\noindent Dear colleague,

The stress needed to draw an elastic pillar out of a rigid hole against Coulomb friction grows with the height of the pillar towards a finite ceiling, because axial tension relieves the pressure on the wall. I derive this stress for you from the equations of equilibrium and Hooke's law, follow the pillar from the first load to complete withdrawal, and then put in numbers for one pillar.

\subsection*{Conventions and premises}

The pillar is a circular cylinder of height $h$, diameter $d=2a$ and cross-section $A=\pi a^2$, and it fills a straight hole in the template. I use cylindrical coordinates $(r,\theta,z)$, with $z=0$ at the tip, which lies deepest in the hole, and $z=h$ at the base, where the pillar leaves the hole and joins the layer that carries it. That layer pulls in the direction of increasing $z$. Normal stresses are positive in tension. The wall pressure $p$ and the wall friction $\tau$ are defined by
\begin{equation}
\sigma_{rr}(a,z)=-p(z),\qquad \sigma_{rz}(a,z)=-\tau(z),
\label{eq:wall}
\end{equation}
so that a positive $p$ squeezes the pillar and a positive $\tau$ resists the pull. Angular brackets denote the mean over a section, and $\sigma$ without indices is the mean axial stress:
\begin{equation}
\langle f\rangle=\frac{2}{a^2}\int_0^a f\,r\,dr,\qquad \sigma(z)=\langle\sigma_{zz}\rangle .
\label{eq:mean}
\end{equation}
The results hold under the following six premises.

\begin{enumerate}
\item The pillar is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $0<\nu<1/2$. Strains are small, the deformation is axisymmetric and free of torsion, the temperature is constant, and inertia and body forces are absent.
\item The wall is rigid. The unstressed pillar would have the radius $a(1+\delta)$, with the same interference $0<\delta\ll1$ at every height. Where it touches the wall, its radial displacement from the unstressed state is therefore $u(a,z)=-\delta a$ to first order in $\delta$.
\item The contact has no adhesion and obeys Coulomb's law with one coefficient $\mu>0$ for sticking and sliding. Thus $p\ge0$ and $|\tau|\le\mu p$, and $\tau=\mu p$ where the pillar slips outwards.
\item The end conditions are imposed on section means. The tip is free, $\sigma(0)=0$, and the carrying layer is represented by the axial force $A\sigma_b$ that it applies, so that $\sigma(h)=\sigma_b$.
\item The pillar is treated as a stack of slices. This means that the term $\partial\sigma_{rz}/\partial z$ is dropped from the radial balance of forces, and that the slip at the wall is identified with the mean axial displacement of the section.
\item Before the pull, $\sigma=0$ at every height. The base stress $\sigma_b$ is then raised monotonically until the pillar slides.
\end{enumerate}

\subsection*{The axial balance}

For an axisymmetric stress field without body forces, equilibrium along the axis reads
\begin{equation}
\frac{\partial\sigma_{zz}}{\partial z}+\frac1r\frac{\partial(r\sigma_{rz})}{\partial r}=0 .
\label{eq:axial3}
\end{equation}
Take the section mean of this equation. The first term becomes $d\sigma/dz$. In the second the weight $r$ cancels the factor $1/r$, and the remaining total derivative integrates to $(2/a)\,\sigma_{rz}(a,z)$. With the sign convention \eqref{eq:wall},
\begin{equation}
\frac{d\sigma}{dz}=\frac{2\tau}{a}=\frac{4\tau}{d}.
\label{eq:axial}
\end{equation}
The axial force on a slice of thickness $dz$ thus changes by the friction $\pi d\,\tau\,dz$ on its rim. Since Coulomb's law bounds $\tau$ by $\mu p$, we next need the pressure at each height.

\subsection*{The wall pressure under tension}

The transverse strains are $\varepsilon_{rr}=\partial u/\partial r$ and $\varepsilon_{\theta\theta}=u/r$. Their sum is $r^{-1}\partial(ru)/\partial r$, so its mean is fixed by the displacement of the rim. Where the pillar touches the wall, premise 2 gives
\begin{equation}
\langle\varepsilon_{rr}+\varepsilon_{\theta\theta}\rangle=\frac{2u(a,z)}{a}=-2\delta .
\label{eq:strain}
\end{equation}
Hooke's law states that $E\varepsilon_{rr}=\sigma_{rr}-\nu(\sigma_{\theta\theta}+\sigma_{zz})$, and the same with $r$ and $\theta$ exchanged. Adding the two relations, taking the mean and inserting \eqref{eq:strain}, we have
\begin{equation}
-2E\delta=(1-\nu)\langle\sigma_{rr}+\sigma_{\theta\theta}\rangle-2\nu\sigma .
\label{eq:hooke}
\end{equation}
The mean transverse stress in this relation is tied to the wall pressure by radial equilibrium,
\begin{equation}
\frac{\partial\sigma_{rr}}{\partial r}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}+\frac{\partial\sigma_{rz}}{\partial z}=0 .
\label{eq:radial3}
\end{equation}
After multiplication by $r^2$, the first two terms combine into $\partial(r^2\sigma_{rr})/\partial r-r(\sigma_{rr}+\sigma_{\theta\theta})$. Integration from the axis to the wall then yields
\begin{equation}
\langle\sigma_{rr}+\sigma_{\theta\theta}\rangle=-2p+2Q,\qquad
Q=\frac{1}{a^2}\frac{d}{dz}\int_0^a r^2\sigma_{rz}\,dr .
\label{eq:Q}
\end{equation}
The quantity $Q$ is what premise 5 drops; I set it to zero now and evaluate it on the solution below. Substituting \eqref{eq:Q} into \eqref{eq:hooke} and solving for the pressure, we obtain
\begin{equation}
p=p_0-k\sigma,\qquad p_0=\frac{E\delta}{1-\nu},\qquad k=\frac{\nu}{1-\nu}.
\label{eq:relief}
\end{equation}
Each increment of axial tension removes the fraction $k$ of itself from the wall pressure, and premise 1 puts $k$ between 0 and 1.

Equation \eqref{eq:relief} also fixes the meaning of the residual pressure: $p_0$ is the wall pressure at zero axial stress. If you know the pressure $p_i$ in a state with axial stress $\sigma_i$, the value to use is $p_0=p_i+k\sigma_i$. A pillar held in the hole under a hydrostatic pressure $P$, for instance, has $p_i=P$ and $\sigma_i=-P$, and hence $p_0=P(1-2\nu)/(1-\nu)$.

The pressure \eqref{eq:relief} vanishes when the axial stress reaches
\begin{equation}
\sigma_\infty=\frac{p_0}{k}=p_0\,\frac{1-\nu}{\nu}=\frac{E\delta}{\nu}.
\label{eq:ceiling}
\end{equation}
The last form shows what this stress is: a free pillar under the tension $\sigma_\infty$ contracts laterally by the strain $\nu\sigma_\infty/E=\delta$, which uses up the whole interference. At any smaller $\sigma$ a section free of wall pressure would be wider than the hole. Every section with $\sigma<\sigma_\infty$ is therefore in contact, and \eqref{eq:relief} applies to it.

\subsection*{The stress at which the pillar slides}

Combine the axial balance \eqref{eq:axial} with Coulomb's inequality $\tau\le\mu p$ and the pressure $p=k(\sigma_\infty-\sigma)$. The result is
\begin{equation}
\frac{d\sigma}{dz}\le\frac{\sigma_\infty-\sigma}{\ell},\qquad
\ell=\frac{d}{4\mu k}=\frac{(1-\nu)\,d}{4\mu\nu},
\label{eq:ineq}
\end{equation}
with equality where the pillar slips outwards. I call $\ell$ the relief length. Multiplication by the positive factor $e^{z/\ell}$ turns the inequality into
\begin{equation}
\frac{d}{dz}\left[(\sigma-\sigma_\infty)\,e^{z/\ell}\right]\le0 .
\label{eq:factor}
\end{equation}
At the free tip the bracket equals $-\sigma_\infty$, and it cannot increase with $z$. Hence
\begin{equation}
\sigma(z)\le\sigma_\infty\left(1-e^{-z/\ell}\right).
\label{eq:bound}
\end{equation}
This argument holds from the tip up to the first height at which $\sigma$ would reach $\sigma_\infty$. But $\sigma$ is continuous, and \eqref{eq:bound} keeps it below $\sigma_\infty$ at every finite $z$, so there is no such height. The pillar stays in contact along its whole length.

When the whole pillar slips outwards, equality holds in \eqref{eq:ineq} at every height and therefore also in \eqref{eq:bound}. The stress, the pressure and the friction are then
\begin{equation}
\sigma(z)=\sigma_\infty\left(1-e^{-z/\ell}\right),\qquad
p(z)=p_0e^{-z/\ell},\qquad \tau(z)=\mu p_0e^{-z/\ell}.
\label{eq:profile}
\end{equation}
The tension is greatest at the base, whereas the pressure and the friction are greatest at the tip. Putting $z=h$ gives the base stress at which the pillar slides, which I call the grip stress:
\begin{equation}
\boxed{\;\sigma_s=p_0\,\frac{1-\nu}{\nu}\left[1-\exp\left(-\frac{4\mu\nu h}{(1-\nu)\,d}\right)\right].\;}
\label{eq:result}
\end{equation}
By \eqref{eq:bound}, no equilibrium state carries a larger base stress. The bound did not use premise 6, so it is independent of the way the load was applied. The force on the sliding pillar is
\begin{equation}
F_s=A\sigma_s=\pi d\int_0^h\mu p_0e^{-z/\ell}\,dz ,
\label{eq:force}
\end{equation}
where the second form is the friction summed over the wall; the two agree because $\pi d\,\mu p_0\ell=A\sigma_\infty$.

We can now evaluate the term that premise 5 dropped. Take $\sigma_{zz}$ uniform over each section and equal to the $\sigma(z)$ of \eqref{eq:profile}. Integrating \eqref{eq:axial3} outwards from the axis gives $\sigma_{rz}=-\mu p\,r/a$. The integral in \eqref{eq:Q} is then $-\mu p\,a^3/4$, and with $dp/dz=-p/\ell$ we find
\begin{equation}
Q=-\frac{\mu a}{4}\frac{dp}{dz}=\frac{\mu^2k}{2}\,p .
\label{eq:dropped}
\end{equation}
Evaluated on this solution, the dropped term is the fraction $\mu^2k/2$ of the retained one, at every height and for every ratio $h/d$.

\subsection*{How the load reaches the tip}

It remains to show that the pillar holds at every base stress below $\sigma_s$, and that the slip has the direction I assigned to it. For this we need the axial displacement. Hooke's law along the axis, together with \eqref{eq:Q} at $Q=0$, gives the mean strain
\begin{equation}
\langle\varepsilon_{zz}\rangle=\frac{\sigma-\nu\langle\sigma_{rr}+\sigma_{\theta\theta}\rangle}{E}=\frac{\sigma+2\nu p}{E}.
\label{eq:ezz}
\end{equation}
Before the pull this strain is $2\nu p_0/E$. Let $w(z)$ be the mean axial displacement relative to the wall, counted from that state. Subtracting the initial strain and using $p-p_0=-k\sigma$, we obtain
\begin{equation}
\frac{dw}{dz}=\frac{(1-2\nu k)\,\sigma}{E}=\frac{\sigma}{M},\qquad
M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)} .
\label{eq:M}
\end{equation}
The modulus $M$ is positive and finite for the range of $\nu$ in premise 1.

I construct the loaded state from two zones: a slipping zone of length $s$ next to the base, and a sticking zone $0\le z<h-s$. In the sticking zone $w=0$, so \eqref{eq:M} gives $\sigma=0$ and \eqref{eq:axial} gives $\tau=0$, which satisfies Coulomb's inequality. Because the friction is bounded, $\sigma$ is continuous and starts from zero at the boundary of the zones. In terms of the distance $\zeta=z-(h-s)$ from that boundary, the equality in \eqref{eq:ineq} and the integral of \eqref{eq:M} give
\begin{equation}
\sigma=\sigma_\infty\left(1-e^{-\zeta/\ell}\right),\qquad
w=\frac{\sigma_\infty}{M}\left[\zeta-\ell\left(1-e^{-\zeta/\ell}\right)\right].
\label{eq:zone}
\end{equation}
At the base $\zeta=s$ and $\sigma=\sigma_b$. Solving for the length of the slipping zone and for the displacement $w_b$ of the base, we have
\begin{equation}
s=-\ell\ln\left(1-\frac{\sigma_b}{\sigma_\infty}\right),\qquad
w_b=\frac{\sigma_\infty s-\ell\sigma_b}{M}.
\label{eq:front}
\end{equation}
The length $s$ increases with $\sigma_b$. At a fixed point of the slipping zone, \eqref{eq:zone} gives $\partial w/\partial s=\sigma/M>0$, so each such point moves outwards as the load rises, as the choice $\tau=+\mu p$ requires. All the premises are thus satisfied. For $\sigma_b<\sigma_s$ we have $s<h$, and the tip remains at rest. The slipping zone reaches the tip when $s=h$, which by \eqref{eq:front} happens at $\sigma_b=\sigma_s$, with the base displaced by
\begin{equation}
w_s=\frac{\sigma_\infty h-\ell\sigma_s}{M}.
\label{eq:ws}
\end{equation}

From then on the pillar leaves the hole. Let $L$ be the length still inside, measured along the unstrained pillar as the small strains of premise 1 allow. The part outside has no wall traction and transmits the axial force unchanged, so the base stress is \eqref{eq:result} with $L$ in place of $h$. The part inside keeps the profile \eqref{eq:profile}, counted from the tip, and so moves without further stretching. The work done against friction during withdrawal is therefore the force integrated over the travel:
\begin{equation}
W=A\sigma_\infty\int_0^h\left(1-e^{-L/\ell}\right)dL=A\left(\sigma_\infty h-\ell\sigma_s\right).
\label{eq:work}
\end{equation}

\subsection*{What follows for your pillars}

Write $x=h/\ell=4\mu kh/d$. If the wall pressure stayed at $p_0$, the balance \eqref{eq:axial} would give the sliding stress $\sigma_{\rm lin}=4\mu p_0h/d$, which is also the limit of \eqref{eq:result} for $\nu\to0$ at fixed $p_0$. Since $\sigma_{\rm lin}=\sigma_\infty x$, the grip stress can be written
\begin{equation}
\sigma_s=\sigma_\infty\left(1-e^{-x}\right)=\sigma_{\rm lin}\,\frac{1-e^{-x}}{x}
=\sigma_{\rm lin}\left(1-\frac x2+\frac{x^2}{6}-\dots\right).
\label{eq:forms}
\end{equation}
The factor $(1-e^{-x})/x$ is the mean of $e^{-z/\ell}$ over the height and is smaller than 1. The grip stress therefore lies below both $\sigma_{\rm lin}$ and $\sigma_\infty$. For small $x$ it is proportional to the friction coefficient and to the aspect ratio $h/d$. For large $x$ it tends to $\sigma_\infty$, which contains neither of them, and it is within one twentieth of that ceiling once $h\ge\ell\ln20$. Pillars of the same aspect ratio and the same $p_0$, $\mu$ and $\nu$ have the same grip stress, whatever their size.

The two properties of the contact act differently. The grip stress is proportional to $p_0$ at every height. The friction coefficient enters through $x$, and the identity $1-e^{-x}=(1-e^{-x/2})(1+e^{-x/2})$ shows that halving it multiplies the grip stress by
\begin{equation}
\frac{\sigma_s(\mu/2)}{\sigma_s(\mu)}=\frac{1}{1+e^{-x/2}},
\label{eq:half}
\end{equation}
where $x$ belongs to the original coefficient. This factor rises from $1/2$ for short pillars towards 1 for tall ones.

Suppose next that you allow a mean axial stress of at most $\sigma_c$ in the pillar. The largest value reached during separation is $\sigma_s$, at the base, so the requirement is $\sigma_s\le\sigma_c$. If $p_0\le k\sigma_c$, the ceiling itself does not exceed $\sigma_c$, and pillars of every height meet the requirement. If $p_0>k\sigma_c$, solving \eqref{eq:result} for the height gives the admissible aspect ratios,
\begin{equation}
\frac hd\le-\frac{1}{4\mu k}\ln\left(1-\frac{k\sigma_c}{p_0}\right).
\label{eq:aspect}
\end{equation}

Finally, you can recover the parameters from two pillars of heights $h$ and $2h$ that are otherwise alike. Their grip stresses $\sigma_1$ and $\sigma_2$ have the ratio $R=\sigma_2/\sigma_1=1+e^{-h/\ell}$, which lies between 1 and 2. Inverting this relation and \eqref{eq:forms} gives
\begin{equation}
\ell=-\frac{h}{\ln(R-1)},\qquad \sigma_\infty=\frac{\sigma_1}{2-R}.
\label{eq:invert}
\end{equation}
With $\nu$ known separately, $p_0=k\sigma_\infty$ and $\mu=d/(4k\ell)$ follow.

\subsection*{A numerical illustration}

Take a polycarbonate pillar 10 $\mu$m wide and 100 $\mu$m high in a steel template. I represent the steel by the rigid wall and the polymer by an elastic solid with the assumed values $E=$ 2 GPa and $\nu=$ 0.4. For the contact I assume $\mu=$ 0.2 and $p_0=$ 10 MPa, and I assume an allowed stress $\sigma_c=$ 50 MPa. All the following numbers belong to this model.

Equation \eqref{eq:relief} gives $k=$ 0.667 and an interference of 0.300\,\%. The ceiling is $\sigma_\infty=$ 15 MPa and the relief length is $\ell=$ 18.75 $\mu$m, so that $x=$ 5.33. The table lists the profile \eqref{eq:profile} at sliding. Because that profile does not depend on $h$, its stress column is also the grip stress of a pillar of height $z$; the last column is the corresponding value at constant wall pressure.

\begin{center}
\begin{tabular}{cccc}
$z$ ($\mu$m) & $p$ (MPa) & $\sigma$ (MPa) & $4\mu p_0z/d$ (MPa)\\
\hline
10 & 5.87 & 6.20 & 8\\
25 & 2.64 & 11.0 & 20\\
50 & 0.695 & 14.0 & 40\\
100 & 0.0483 & 14.9 & 80
\end{tabular}
\end{center}

The pillar slides at $\sigma_s=$ 14.9 MPa, which is 99.5\,\% of the ceiling, under a force $F_s=$ 1.17 mN. The mean axial strain \eqref{eq:ezz} at the base is then 0.748\,\%, and the dropped term \eqref{eq:dropped} is 1.33\,\% of the wall pressure. At half the sliding force the slipping zone is 12.9 $\mu$m long. It reaches the tip when the base has moved by $w_s=$ 0.285 $\mu$m, and the withdrawal that follows takes the frictional work $W=$ 95.8 nJ.

Halving the friction coefficient would lower the grip stress by 6.5\,\%, to 14.0 MPa, whereas halving the residual pressure would lower it to 7.46 MPa. A constant wall pressure would demand 80 MPa, which is 5.36 times the grip stress and exceeds the allowed 50 MPa. With the relief included, the ceiling of 15 MPa lies below the allowed stress, so the model pillar meets the requirement at this height and at every other.

The grip stress $\sigma_s$ is plotted against the height on logarithmic axes for $d=$ 10 $\mu$m, $\nu=$ 0.4, $\mu=$ 0.2 and $p_0=$ 10 MPa, and again with either $\mu$ or $p_0$ halved. The curve of the model pillar follows the constant-pressure line $\sigma_{\rm lin}$ for $h\ll\ell$, bends over near $\ell=$ 18.75 $\mu$m and levels off at $\sigma_\infty$, below the allowed stress. Halving $\mu$ or $p_0$ weakens the grip on a short pillar almost equally, but only halving $p_0$ lowers the ceiling.

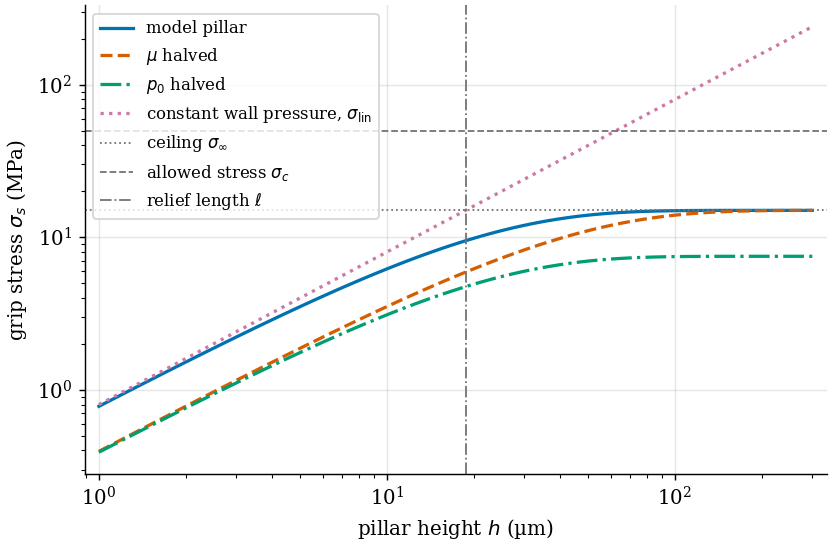

